An insulator under voltage still leaks a little current. The current warms it, and a warmer insulator leaks more. It can settle only if its two cooled faces carry the heat away as fast as it is made. The curves show these steady states, calculated for flat slabs of a rather leaky model material whose conductivity grows by a factor $e\approx2.72$ for each 1 meV of temperature rise (about 12 K).

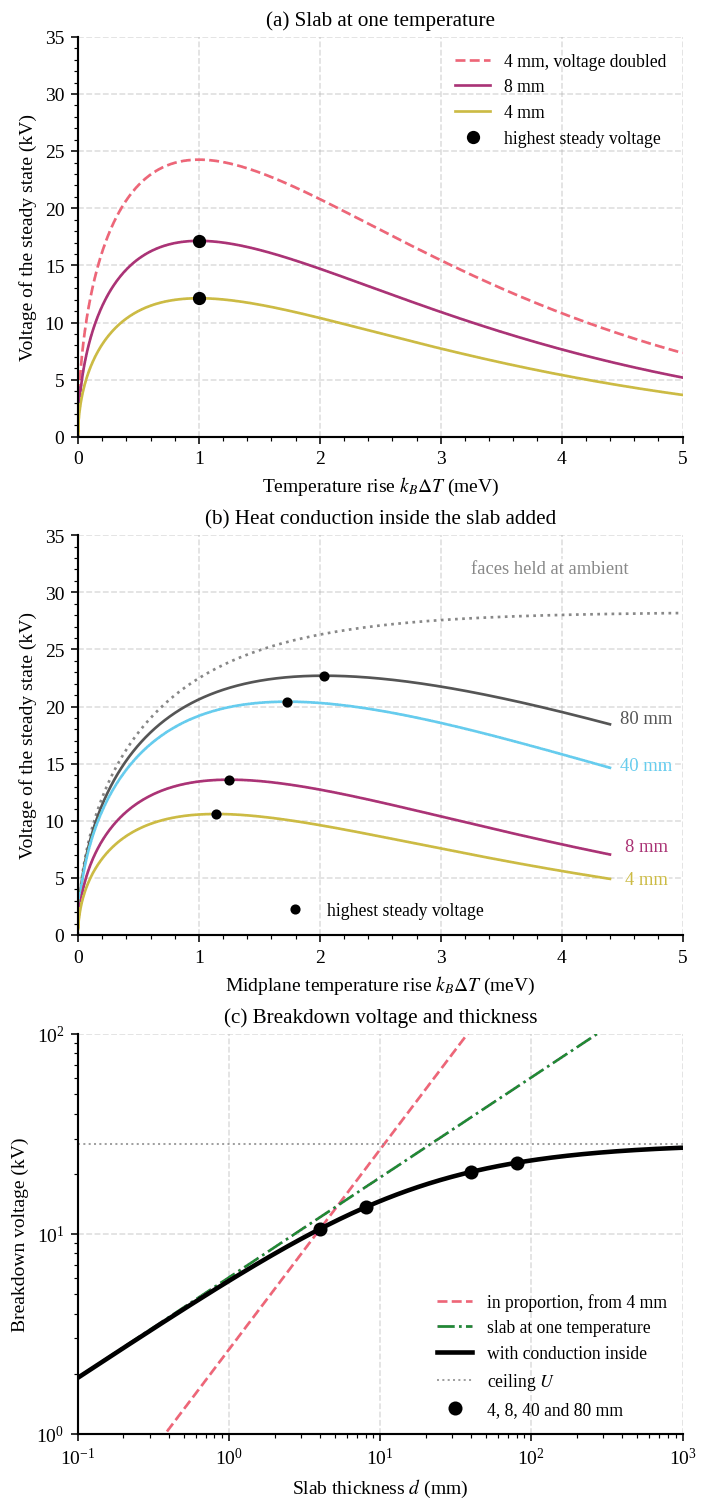

**One temperature, two faces.** In panel (a), the whole slab is equally warm. With voltage $V$, thickness $d$ and conductivity $\sigma$, the heat made per volume is $\sigma(V/d)^2$, so per area of slab it is $\sigma V^2/d$. Cooling is proportional to the temperature rise $u$. Balance requires

$$V^2\propto d\,\frac{u}{\sigma}.$$

A small extra rise $\delta$ increases cooling by the fraction $\delta/u$, and conductivity by $\delta/(1\ \text{meV})$. The first is larger to the left of the dots, the second to the right, so the curves climb and then fall. Above a dot's voltage no balance exists: the slab heats without limit and breaks down.

Now compare the two dots. Divide the higher voltage by the lower and square the result: you get the ratio of the thicknesses. The thicker slab has no more faces than the thin one, so its voltage stays well below the dashed curve.

**A path for the heat.** In panel (b), heat must also travel from the middle to the faces. Double $d$ at fixed voltage, with weak heating: half as much heat flows, but twice as far. The temperature difference between middle and face stays the same, so thickness does nothing for this part of the rise.

The dotted curve isolates that part by holding the faces at the temperature of the surroundings. It serves every thickness. Along it, each further meV adds to $V^2$ only $1/e$ of what the previous one added, because the material has become $e$ times more conductive. The first meV brings the curve to about 22.5 kV, so even an endless rise gives only

$$V^2=22.5^2\left(1+\frac1e+\frac1{e^2}+\dots\right)=\frac{22.5^2}{1-1/e}\approx 800\ \text{kV}^2.$$

Take the square root and look for that voltage in panel (c).

**All thicknesses together.** It is the dotted horizontal line, a ceiling for slabs of any thickness. On these logarithmic axes, a power law is a straight line with the power as its slope. At the left, the black curve follows the green line of slope ½: getting heat out of the faces is the bottleneck. Towards the right, the path inside takes over and the curve bends under the ceiling. Follow the last two dots: doubling 40 mm of insulation buys only about a tenth more voltage.

The model covers breakdown by heating alone; in thin slabs, the electric field itself may cause breakdown first.